# The multipole model as rational interpolation in $z^2$

### 1. At "the response depends on $z^2$"

Set $\hbar=1$, so that frequencies are energies, and let $z$ be a complex frequency. Take a system with finitely many states, at zero temperature and with a nondegenerate ground state. The response of a Hermitian density operator to a field that couples to it has the Lehmann form

$$X(z)=\sum_{l=1}^{L}\rho_l\left[\frac{1}{z-\omega_l}-\frac{1}{z+\omega_l}\right]=\sum_{l=1}^{L}\frac{A_l}{u-t_l},\tag{1}$$

with $u=z^2$, $t_l=\omega_l^2$ and $A_l=2\rho_l\omega_l$. The $\omega_l>0$ are the distinct excitation energies that the operator reaches, and $\rho_l>0$ is the summed squared matrix element at each. Putting the resonant and antiresonant terms over one denominator has removed the odd powers of $z$. In this sign convention $X$ is negative on the imaginary axis.

The multipole model keeps the form and has $N$ terms:

$$\tilde X(z)=\sum_{n=1}^{N}\frac{2R_n\Omega_n}{z^2-\Omega_n^2}=\sum_{n=1}^{N}\frac{a_n}{u-s_n},\qquad s_n=\Omega_n^2,\quad a_n=2R_n\Omega_n.\tag{2}$$

Its parameters may be complex. The $s_n$ are taken distinct and nonzero. Each "pole" is one pole in $u$, that is, a pair $\pm\Omega_n$ in $z$.

### 2. At "this is a rational function"

Bring (2) over a common denominator:

$$\tilde X=\frac{P(u)}{Q(u)},\qquad Q(u)=\prod_{n=1}^{N}(u-s_n)=u^N+\sum_{k=0}^{N-1}q_ku^k,\qquad P(u)=\sum_{n=1}^{N}a_n\frac{Q(u)}{u-s_n}.\tag{3}$$

Each quotient $Q/(u-s_n)$ is a polynomial of degree $N-1$ with leading coefficient 1. Thus $P$ has degree at most $N-1$ and $Q$ has degree $N$, which is the meaning of "type $[N-1/N]$". Making $Q$ monic removes the freedom to rescale both polynomials, and $2N$ coefficients remain.

Conversely, if such a $Q$ has simple nonzero roots, partial fractions turn any $P/Q$ of this type into (2), with $a_n=P(s_n)/Q'(s_n)$. Both conditions matter: a double pole has no counterpart in (2), and a root $s_n=0$ gives $2R_n\Omega_n=0$ for every finite $R_n$.

### 3. At "$2N$ samples fix the model"

Take samples $X_j=X(z_j)$, $j=1,\dots,2N$, at points whose squares $u_j=z_j^2$ are distinct. Samples at $z$ and $-z$ repeat the same condition, so distinct $z_j$ would not suffice. Multiplying $\tilde X(z_j)=X_j$ by the denominator gives

$$P(u_j)=X_j\,Q(u_j),\qquad j=1,\dots,2N,\tag{4}$$

which is linear in the coefficients of $P$ and $Q$.

Suppose that two pairs $P_1,Q_1$ and $P_2,Q_2$ satisfy (4). Then $P_1Q_2-P_2Q_1$ vanishes at all $2N$ nodes $u_j$. Its degree is at most $2N-1$, so it is the zero polynomial and $P_1/Q_1=P_2/Q_2$. There is therefore at most one interpolating function. Its existence is the subject of the next two comments.

### 4. At "solve a linear system for the denominator"

The numerator has to be eliminated from (4). Define

$$W(u)=\prod_{j=1}^{2N}(u-u_j),\qquad w_j=\frac{1}{W'(u_j)}.$$

Lagrange's interpolation formula states that every polynomial $f$ of degree at most $2N-1$ obeys

$$f(u)=\sum_{j=1}^{2N}w_j\,f(u_j)\,\frac{W(u)}{u-u_j}.\tag{5}$$

Comparison of the highest powers shows that $\sum_jw_jf(u_j)$ is the coefficient of $u^{2N-1}$ in $f$. For $f=u^mP$ with $m=0,\dots,N-1$ the degree is at most $2N-2$, and this coefficient is zero. Multiply (4) by $w_ju_j^m$ and sum over $j$:

$$\sum_{j=1}^{2N}w_j\,u_j^m\,X_j\,Q(u_j)=0,\qquad m=0,\dots,N-1.\tag{6}$$

Inserting the expansion of $Q$ from (3) gives $N$ equations for its $N$ unknown coefficients:

$$\sum_{k=0}^{N-1}h_{m+k}\,q_k=-h_{m+N},\qquad h_k=\sum_{j=1}^{2N}w_j\,u_j^k\,X_j.\tag{7}$$

The matrix $H_{mk}=h_{m+k}$ is a Hankel matrix built from the samples. If $\det H\neq0$, it determines $Q$.

Nothing was lost in the elimination. Given a solution $Q$ of (7), let $P$ be the polynomial of degree at most $2N-1$ that takes the values $X_jQ(u_j)$ at the nodes. Equation (6) with $m=0$ says that its coefficient of $u^{2N-1}$ vanishes. Then (5) applies to $uP$, and $m=1$ removes the coefficient of $u^{2N-2}$. After $N$ such steps the degree of $P$ is at most $N-1$, and (4) holds.

### 5. At "find the roots, then the residues"

The roots of $Q$ are the $s_n$. To return from (4) to $P(u_j)/Q(u_j)=X_j$, no root may lie on a node. This does not follow from $\det H\neq0$. For $N=1$, with $w_1=-w_2=1/(u_1-u_2)$, equation (7) gives

$$s_1=\frac{h_1}{h_0}=\frac{u_1X_1-u_2X_2}{X_1-X_2}.\tag{8}$$

The data $X_1=0$, $X_2\neq0$ have $h_0\neq0$, yet they yield $s_1=u_2$ and $P=0$, and the second sample is missed.

Assume then that the roots are simple, nonzero and off the nodes. With the $s_n$ known, (2) is linear in the $R_n$:

$$\sum_{n=1}^{N}\frac{2\Omega_n}{u_j-\Omega_n^2}\,R_n=X_j.\tag{9}$$

Any $N$ of these $2N$ equations suffice. A null vector of the chosen square matrix would define, through (3), a numerator of degree at most $N-1$ with $N$ zeros. That numerator would vanish identically, and so would every $a_n=P(s_n)/Q'(s_n)$. The matrix is thus invertible. The partial fractions of the interpolant $P/Q$ solve all $2N$ equations, so they are this solution, and the other $N$ equations hold without being imposed.

A term of (2) is unchanged under $(R_n,\Omega_n)\to(-R_n,-\Omega_n)$, so the branch of $\Omega_n=\sqrt{s_n}$ is a convention. Take $\operatorname{Re}\Omega_n>0$, or $\Omega_n=-i\sqrt{|s_n|}$ when $s_n$ is negative. Since $\operatorname{Im}s_n=2\operatorname{Re}\Omega_n\operatorname{Im}\Omega_n$, the samples decide on which side of the real axis a pole with positive real part lies.

**Result.** For $2N$ complex samples with distinct $z_j^2$, suppose that $\det H\neq0$ and that the roots of $Q$ are simple, nonzero and off the nodes. Then the linear system (7), the roots of $Q$ and the linear system (9) give the unique function of the form (2) through all the samples.

### 6. At "the poles are real"

The conditions of this result can be proved when the data come from (1) with $L>N$ and the samples lie at $z_j=iy_j$, with distinct $y_j\ge0$. All nodes $u_j=-y_j^2$ are then nonpositive, so $W(t)>0$ for $t>0$. Define the positively weighted sum

$$\langle f\rangle=\sum_{l=1}^{L}\frac{A_l}{W(t_l)}\,f(t_l).$$

Set $u=t_l$ in (5), multiply by $A_l/W(t_l)$ and sum over $l$. By (1), $\sum_lA_l/(t_l-u_j)=-X_j$, so for $f$ of degree at most $2N-1$

$$\sum_{j=1}^{2N}w_j\,f(u_j)\,X_j=-\langle f\rangle.\tag{10}$$

In particular $h_k=-\langle t^k\rangle$. For a nonzero real vector $c$,

$$\sum_{m,k}c_mH_{mk}c_k=-\Big\langle\Big(\sum_{k=0}^{N-1}c_kt^k\Big)^2\Big\rangle<0,$$

because a nonzero polynomial of degree below $N$ cannot vanish at all $L$ points $t_l$. Hence $H$ is invertible and $Q$ is real. Equation (6) becomes $\langle t^mQ\rangle=0$ for $m<N$.

Suppose that $Q$ changed sign at fewer than $N$ points of $t>0$. Let $r(t)$ be the monic polynomial with simple roots at those points. Its degree is below $N$, so $\langle rQ\rangle=0$. But $rQ$ keeps one sign for $t>0$ and vanishes at no more than $N<L$ points, so $\langle rQ\rangle\neq0$. The contradiction shows that $Q$ has $N$ simple positive roots, which are therefore off the nodes. Every $\Omega_n$ is real and positive.

The model (2) has the same form and the same samples as (1). The step that led to (10) can be repeated with $a_n,s_n$ in place of $A_l,t_l$, and the left side of (10) stays the same. Therefore

$$\sum_{n=1}^{N}\frac{a_n}{W(s_n)}\,f(s_n)=\langle f\rangle,\qquad\deg f\le2N-1.\tag{11}$$

Choose $f=[Q(t)/(t-s_n)]^2$. One term survives on the left, giving $a_nQ'(s_n)^2/W(s_n)=\langle f\rangle>0$. Every $a_n$, and with it every $R_n$, is positive.

### 7. At "the tail is $\sum_n2R_n\Omega_n$"

For $|z|>\max_n|\Omega_n|$, expand each term of (2) in a geometric series:

$$\tilde X(z)=\frac{\tilde M}{z^2}+O(z^{-4}),\qquad\tilde M=\sum_{n=1}^{N}2R_n\Omega_n.\tag{12}$$

By (3), $\tilde M$ is the coefficient of $u^{N-1}$ in $P$. The same expansion of (1) has the coefficient $M=\sum_lA_l=2\sum_l\rho_l\omega_l$, the energy-weighted sum that appears in the f-sum rule.

Interpolation at finite frequencies does not impose $\tilde M=M$. Under the premises of comment 6 the difference can be found. Both $W$ and $Q^2$ are monic of degree $2N$, so $f=W-Q^2$ is allowed in (11). Since $Q(s_n)=0$, the left side is $\sum_na_n=\tilde M$, and the right side is $M-\langle Q^2\rangle$. Thus

$$M-\tilde M=\sum_{l=1}^{L}\frac{A_l\,Q(t_l)^2}{W(t_l)}>0.\tag{13}$$

With imaginary-axis samples and $N<L$, the model's tail falls short of the sum rule by this amount.

### 8. At "one pole is Godby–Needs"

This identification needs a choice of samples as well as $N=1$. Take $z_1=0$ and $z_2=i\varpi$ with $\varpi>0$, so that $u_1=0$ and $u_2=-\varpi^2$. Equation (8) gives the pole, and (9) at $u_1=0$ reads $-2R/\Omega=X(0)$:

$$\Omega^2=\varpi^2\,\frac{X(i\varpi)}{X(0)-X(i\varpi)},\qquad R=-\frac{\Omega}{2}\,X(0).\tag{14}$$

These are the Godby–Needs plasmon-pole parameters. For data of the form (1), $X(0)<X(i\varpi)<0$, so $\Omega^2>0$. As $\varpi\to\infty$, $\varpi^2X(i\varpi)\to-M$ and $X(i\varpi)\to0$. Then $\Omega^2\to-M/X(0)$ and $2R\Omega=-\Omega^2X(0)\to M$: moving the second sample to infinity restores the sum rule.

### 9. At "for example, copper"

Represent a copper-like metal by a model dielectric function with one intraband term and four undamped transitions from a d band to the conduction band:

$$\varepsilon=1-g(u),\qquad g(u)=\frac{\omega_p^2}{u}+\sum_{i=1}^{4}\frac{b_i^2}{u-E_i^2},\qquad X=\frac1\varepsilon-1=\frac{g}{1-g}.$$

All parameters are assumed, so the results belong to this model and are not properties of copper. The intraband plasma energy is $\omega_p$ = 9 eV. The transition energies $E_i$ are 2.5, 5, 15 and 25 eV, and their strengths $b_i$ are 4, 8, 12 and 18 eV.

This $X$ has the form (1). The function $g$ decreases from $+\infty$ to $-\infty$ between neighbouring poles, and from $+\infty$ to 0 beyond the last. Hence $g=1$ has $L=5$ positive roots $t_l$, at which $X$ has the residues $A_l=-1/g'(t_l)>0$; also $X$ vanishes at infinity. The energies $\omega_l$ are 2.20, 3.72, 8.71, 17.9 and 33.1 eV. The limits of $g$ give $X(0)=-1$ and $M=\omega_p^2+\sum_ib_i^2$ = 629.0 eV².

Take $N=3$ and six samples on the imaginary axis:

| $j$ | $y_j$ (eV) | $X_j$ |
|---|---|---|
| 1 | 0 | −1 |
| 2 | 3 | −0.928866 |
| 3 | 6 | −0.825168 |
| 4 | 12 | −0.650259 |
| 5 | 24 | −0.420002 |
| 6 | 48 | −0.191670 |

With $z$ measured in units of 10 eV, system (7) gives $q_0$ = −1.520, $q_1$ = 13.07 and $q_2$ = −11.63. The roots of the cubic $Q$, and system (9) for $j=1,3,5$, then give:

| $n$ | $\Omega_n$ (eV) | $R_n$ (eV) | $2R_n\Omega_n$ (eV²) |
|---|---|---|---|
| 1 | 3.627 | 0.1848 | 1.340 |
| 2 | 10.55 | 1.753 | 36.97 |
| 3 | 32.23 | 9.116 | 587.6 |

The poles and residues are positive, as comment 6 requires, and the samples $j=2,4,6$ are reproduced. The tail coefficient is $\tilde M$ = 625.9 eV². It falls short of $M$ by 3.14 eV², and the sum in (13), evaluated separately, is 3.14 eV².

The Godby–Needs model (14) with $\varpi=y_5$ has $\Omega$ = 20.4 eV and $R$ = 10.2 eV. Its tail carries 66.3 % of $M$, against 99.5 % for three poles.

Between the samples, at $z=iy$ with $y$ = 9 eV, the relative error $|\tilde X-X|/|X|$ is 15 % for one pole and 0.061 % for three. At the point with $\operatorname{Re}z$ = 18 eV and $\operatorname{Im}z$ = 1 eV, beside the pole $\omega_4$, the three-pole error is 89 %. In this model, three poles thus reproduce the sum rule and the imaginary-axis test value to better than 2 %, while missing the response beside $\omega_4$ by more than a third of its modulus.

The plot below shows $-\operatorname{Im}X$ against $\operatorname{Re}z$ at fixed $\operatorname{Im}z$ = 1 eV, for the full response and for the two models fitted on the imaginary axis. The three-pole model comes close to the strongest peak, at $\omega_5$, but it has only the pole $\Omega_2$ = 10.55 eV in place of the two peaks at $\omega_3$ and $\omega_4$. The single Godby–Needs pole, at 20.4 eV, lies between $\omega_4$ and $\omega_5$, where the full response has no pole.

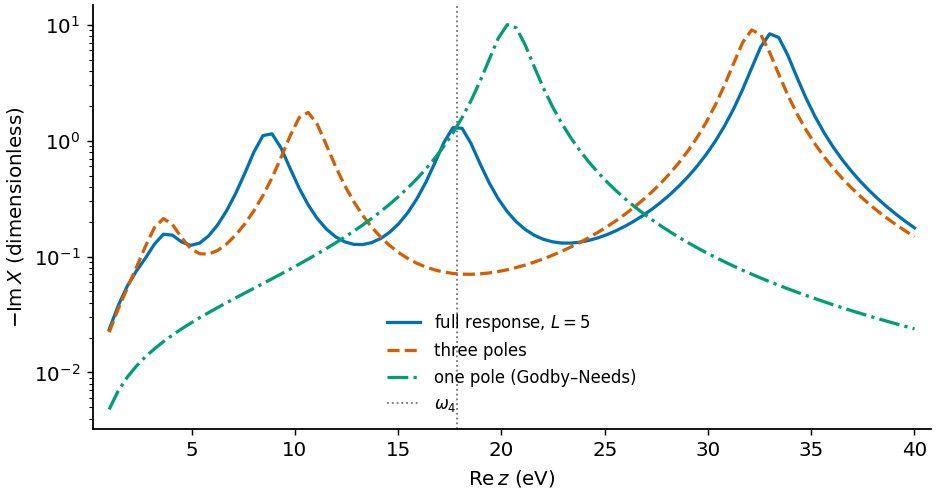

